Dear colleague,

The first calculation in this letter is wrong. It evaluates an (fs|fs) electron-repulsion integral for a model of Au₂ by the Dupuis–Rys–King recurrence, and it puts a tabulated root u = t²/(1 − t²) where the recurrence needs t². I carry it through to a number so that you can see what gives it away, and then I mend it.

Conventions and model

I use atomic units: lengths in bohr, exponents in bohr⁻², integrals in hartree. The integral is

(ab|cd) = ∫∫ χa(r₁) χb(r₁) (1/r₁₂) χc(r₂) χd(r₂) d³r₁ d³r₂.

The χ are real, normalised primitive Cartesian Gaussians with positive exponents a, b, c, d on centres A, B, C, D. The functions χa and χc each carry a monomial in the coordinates measured from their own centre, while χb and χd are s functions. By the Gaussian product theorem the two pairs have exponents p and q, centres P and Q, and a joint constant factor K:

p = a + b,  P = (aA + bB)/p,
q = c + d,  Q = (cC + dD)/q,
K = exp(−ab|A − B|²/p − cd|C − D|²/q).

I write ρ = pq/(p + q) and T = ρ|P − Q|². The differences are PA = P − A, QC = Q − C and PQ = P − Q, and an appended x denotes the x component. N is the product of the four normalisation constants.

For Au₂ I assume a separation R = 4.7 bohr along z, an f exponent a = c = 0.5 and an s exponent b = d = 0.1. All numbers below belong to this model and are not properties of the real molecule. Electron 1 has its f and s functions on the atom at the origin, and electron 2 has both on the atom at z = R. Then K = 1, PA = QC = 0, PQ = (0, 0, −R), p = q = 0.600, ρ = p/2 and T = pR²/2 = 6.627.

I treat two Cartesian f components, xyz and z³, each time taking the same one on both atoms. The normalisation constant is (2b/π)^(3/4) for s, (2a/π)^(3/4) (4a)^(3/2) for xyz, and the latter divided by √15 for z³.

The wrong attempt

I start from three correct statements, which I derive further down. The first is

(ab|cd) = W ∫₀¹ exp(−Tt²) Φ(t²) dt,  (1)

with W = 2π^(5/2) NK/[pq√(p + q)] and Φ = Ix Iy Iz. Each factor of Φ is a two-dimensional integral I(n,m), where n and m are the powers of that coordinate in χa and χc. The second statement is the recurrence, started from I(0,0) = 1, in which terms with a negative index are dropped:

I(n+1,m) = C₀₀ I(n,m) + n B₁₀ I(n−1,m) + m B₀₀ I(n,m−1),
I(n,m+1) = D₀₀ I(n,m) + m B₀₁ I(n,m−1) + n B₀₀ I(n−1,m).  (2)

The third gives its coefficients, here for the x direction:

C₀₀ = PAx − (ρ/p) t² PQx,
D₀₀ = QCx + (ρ/q) t² PQx,
B₁₀ = (1 − ρt²/p)/(2p),
B₀₁ = (1 − ρt²/q)/(2q),
B₀₀ = t²/[2(p + q)].  (3)

Repeated use of (2) gives

I(1,1) = C₀₀D₀₀ + B₀₀,
I(3,3) = (C₀₀³ + 3C₀₀B₁₀)(D₀₀³ + 3D₀₀B₀₁) + 9B₀₀(C₀₀² + B₁₀)(D₀₀² + B₀₁) + 18B₀₀²C₀₀D₀₀ + 6B₀₀³.

In the model B₀₀ = t²/(4p) and B₁₀ = B₀₁ = (2 − t²)/(4p). Along z we have C₀₀ = −D₀₀ = Rt²/2, and along x and y both vanish. For z³, Φ is I(3,3) along z. For xyz, it is the product of three factors I(1,1):

Φ(t²) = t⁶(1 − 2Tt²)/(64p³).  (4)

Every coefficient in (3) is linear in t², so by induction I(n,m) has degree at most n + m in t². For (fs|fs), Φ therefore has degree at most 6. The four-point Rys rule, which is Gaussian quadrature in t² for the weight exp(−Tt²) dt on 0 ≤ t ≤ 1, integrates polynomials up to degree 7 without error.

Suppose that your table of this rule lists, at our T, the following "roots" uᵢ and weights wᵢ:

u₁ = 0.01794,  w₁ = 0.2364
u₂ = 0.1894,  w₂ = 0.09294
u₃ = 0.7940,  w₃ = 0.01399
u₄ = 4.730,  w₄ = 8.553 × 10⁻⁴

I insert each root for t² in (3), run the recurrence and add:

(ab|cd) = W Σ wᵢ Φ(uᵢ).  (5, wrong)

The wrong answers are −0.837 hartree for xyz and −178 hartree for z³.

The symptom

The Coulomb kernel has the positive Fourier transform 4π/k². It thus defines a scalar product of charge distributions, and the Cauchy–Schwarz inequality applies:

|(ab|cd)| ≤ √[(ab|ab)(cd|cd)].

Our two distributions are translated copies of each other, so the bound is the self-repulsion of either one. That is (1) at R = 0, where T = 0 and C₀₀ = D₀₀ = 0, and you can do the integral without a table. For xyz, 64p³Φ becomes t⁶, with integral 1/7. For z³ it becomes 36t² − 36t⁴ + 15t⁶, with integral 243/35. Multiplying each by its W/(64p³) gives the bounds 0.0212 hartree for xyz and 0.0686 hartree for z³.

The wrong answers exceed these bounds in magnitude by factors of 39.6 and 2600. No separation of the two distributions can produce such values.

A second sign appears inside the recurrence. The derivation below shows that B₁₀ is the variance of a coordinate under a positive weight, so it must be positive. The fourth root exceeds 2, and with it the attempt used B₁₀ = (2 − u₄)/(4p) = −1.14 bohr².

The faulty line

The fault is in (5). Define the Boys functions

Fₖ(T) = ∫₀¹ t²ᵏ exp(−Tt²) dt.

The four-point rule is fixed by the eight conditions

Σ wᵢ (tᵢ²)ᵏ = Fₖ(T),  k = 0, …, 7.  (6)

The nodes of a Gaussian rule with a positive weight function lie inside the interval, and its weights are positive. Hence 0 < tᵢ² < 1, and the entry 4.730 cannot be a node. The table lists uᵢ = tᵢ²/(1 − tᵢ²), together with the weights that belong to (6). Line (5) evaluates the right polynomial at the wrong points.

An (ss|ss) test cannot reveal this, because there Φ = 1 and the roots drop out. The condition k = 1 does reveal it. Since uᵢ > tᵢ² at every node, Σ wᵢuᵢ exceeds F₁ for every T ≥ 0. Here the sum is 0.0370, whereas F₁ = 0.0259. You can use the same condition to catch the opposite mistake: applying u/(1 + u) to entries that are already t² lowers every node, and the sum falls below F₁.

The mended derivation

Both variables arise from the Gaussian representation of the Coulomb kernel,

1/r₁₂ = (2/√π) ∫₀^∞ exp(−ω²r₁₂²) dω.

At fixed ω the six-dimensional integral splits into three two-dimensional ones. The x factor has the weight exp(−E), where

E = p(x₁ − Px)² + q(x₂ − Qx)² + ω²(x₁ − x₂)².

The powers of x₁ − Ax and x₂ − Cx follow by differentiating, at λ = μ = 0, the generating function

G(λ,μ) = ∫∫ exp[−E + λ(x₁ − Ax) + μ(x₂ − Cx)] dx₁ dx₂.

The quadratic part of E has the symmetric matrix M with diagonal elements p + ω² and q + ω² and off-diagonal element −ω². Now define

u = ω²/ρ,  t² = u/(1 + u).  (7)

Thus u runs from 0 to ∞ while t runs from 0 to 1, and

det M = pq + (p + q)ω² = pq(1 + u) = pq/(1 − t²).

Let the minimum of E lie at (X₁, X₂), and put Δ = X₁ − X₂. The conditions for the minimum are p(X₁ − Px) = −ω²Δ and q(X₂ − Qx) = ω²Δ. Because 1/p + 1/q = 1/ρ, they give Δ = PQx/(1 + u). The minimum value is then ρt²PQx², and its position, measured from the centres of χa and χc, is

C₀₀ = X₁ − Ax = PAx − (ρ/p) PQx u/(1 + u),
D₀₀ = X₂ − Cx = QCx + (ρ/q) PQx u/(1 + u).  (8)

Under the normalised weight exp(−E), the covariance matrix of x₁ and x₂ is M⁻¹/2. Its elements, the two variances and the covariance, are

B₁₀ = (q + ρu)/[2pq(1 + u)],
B₀₁ = (p + ρu)/[2pq(1 + u)],
B₀₀ = u/[2(p + q)(1 + u)].  (9)

Equations (8) and (9) are the coefficients to use with a table of u, and both variances are positive for every u ≥ 0. Substituting (7) and using ρ/p + ρ/q = 1 turns them into (3). Completing the square in G gives

G(λ,μ) = π √[(1 − t²)/(pq)] exp(−ρt²PQx²) g(λ,μ),
g(λ,μ) = exp(λC₀₀ + μD₀₀ + λ²B₁₀/2 + λμB₀₀ + μ²B₀₁/2).

I define I(n,m) as the derivative of g taken n times in λ and m times in μ at the origin, so that I(0,0) = 1. The first derivatives of g are

∂g/∂λ = (C₀₀ + λB₁₀ + μB₀₀) g,
∂g/∂μ = (D₀₀ + μB₀₁ + λB₀₀) g.

Differentiate each of these n times in λ and m times in μ, and set λ = μ = 0. By the Leibniz rule λg yields n I(n−1,m) and μg yields m I(n,m−1). This proves both lines of (2).

The prefactors of the three directions multiply to π³(pq)^(−3/2) (1 − t²)^(3/2) exp(−Tt²). From (7), ω = √ρ t/√(1 − t²), so dω = √ρ (1 − t²)^(−3/2) dt. The powers of 1 − t² cancel, and the constants, with 2/√π and NK, combine to W. This proves (1). Since Φ is a polynomial in t² of degree at most 6, the conditions (6) give the mended line:

(ab|cd) = W Σ wᵢ Φ(tᵢ²),  tᵢ² = uᵢ/(1 + uᵢ).  (10)

The weights stay as they are. The nodes are 0.01762, 0.1593, 0.4426 and 0.8255, and at the fourth the variance is now B₁₀ = 0.489 bohr². Line (10) gives −0.0016443 hartree for xyz and −0.020397 hartree for z³, both within their Cauchy–Schwarz bounds.

You can check both values without roots or weights. For xyz, inserting (4) in (1) gives

(ab|cd) = W(F₃ − 2TF₄)/(64p³) = −0.0016443 hartree.

For z³, start from the repulsion of two distributions exp(−pr²) a distance R apart, U(R) = (π/p)³ erf(√ρ R)/R. The operator ∂³/(8p³) + 3∂/(4p²), where ∂ differentiates with respect to the z coordinate of the centre, turns exp(−pr²) into z³ exp(−pr²). Acting on U, ∂ is −d/dR for the first atom and +d/dR for the second. Therefore

(ab|cd) = −N[U⁽⁶⁾/(64p⁶) + 3U⁽⁴⁾/(16p⁵) + 9U⁽²⁾/(16p⁴)] = −0.020397 hartree,

where the superscripts count derivatives in R.

The size of the error

For xyz the wrong value is 509 times the right one, an error of −0.836 hartree. For z³ it is 8740 times the right one, an error of −178 hartree. Both wrong values have the correct sign, so a check of the sign would have passed them.

The slip stretches each node by the factor uᵢ/tᵢ² = 1 + uᵢ, which is 1.02 at the first node and 5.73 at the fourth. The highest term of Φ has degree 4 in t² for xyz and degree 6 for z³. At the fourth node these terms are multiplied by 1080 and 3.54 × 10⁴. That node carries 0.25 percent of the total weight, yet it supplies 98.8 percent of the wrong sum for xyz and 99.95 percent for z³.

The relative error fades when the atoms are pulled apart at fixed exponents. For T → ∞, Fₖ approaches Γ(k + 1/2)/[2T^(k + 1/2)], so by (6) the nodes scale as 1/T and we may expand u = t² + t⁴ + …. To first order the slip adds (3t⁸ − 8Tt¹⁰)/(64p³) to (4), a polynomial that the rule integrates without error. For xyz the ratio of the wrong value to the right one is then

1 + (3F₄ − 8TF₅)/(F₃ − 2TF₄) + O(1/T²) = 1 + 77/(4T) + O(1/T²).

A test of this integral at a large enough separation therefore passes any fixed relative tolerance with the slip still in place. At the model's separation, the single comparison of Σ wᵢuᵢ with F₁ exposes it by a factor of 1.43, before any recurrence has been run.

Set against the right value for xyz, the wrong one is too large in magnitude by orders of magnitude at short separations and closes in on it at long ones, as the figure shows for the fixed exponents a = c = 0.5 and b = d = 0.1. The first-order factor 1 + 77/(4T) accounts for most of the gap only at the largest separations plotted. You can also see that the wrong value drops below the Cauchy–Schwarz bound of 0.0212 hartree while it is still far from the right one, so the bound exposes the slip only when the atoms are close.

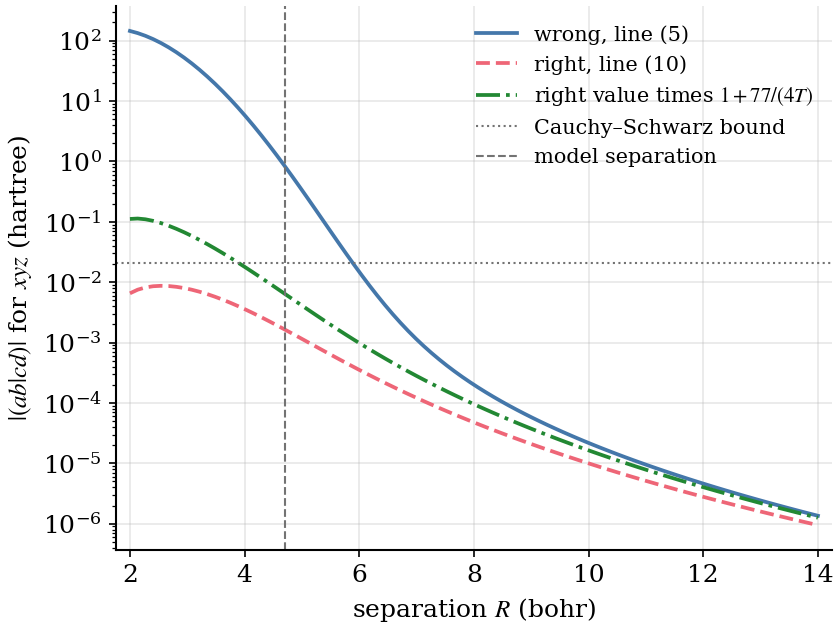

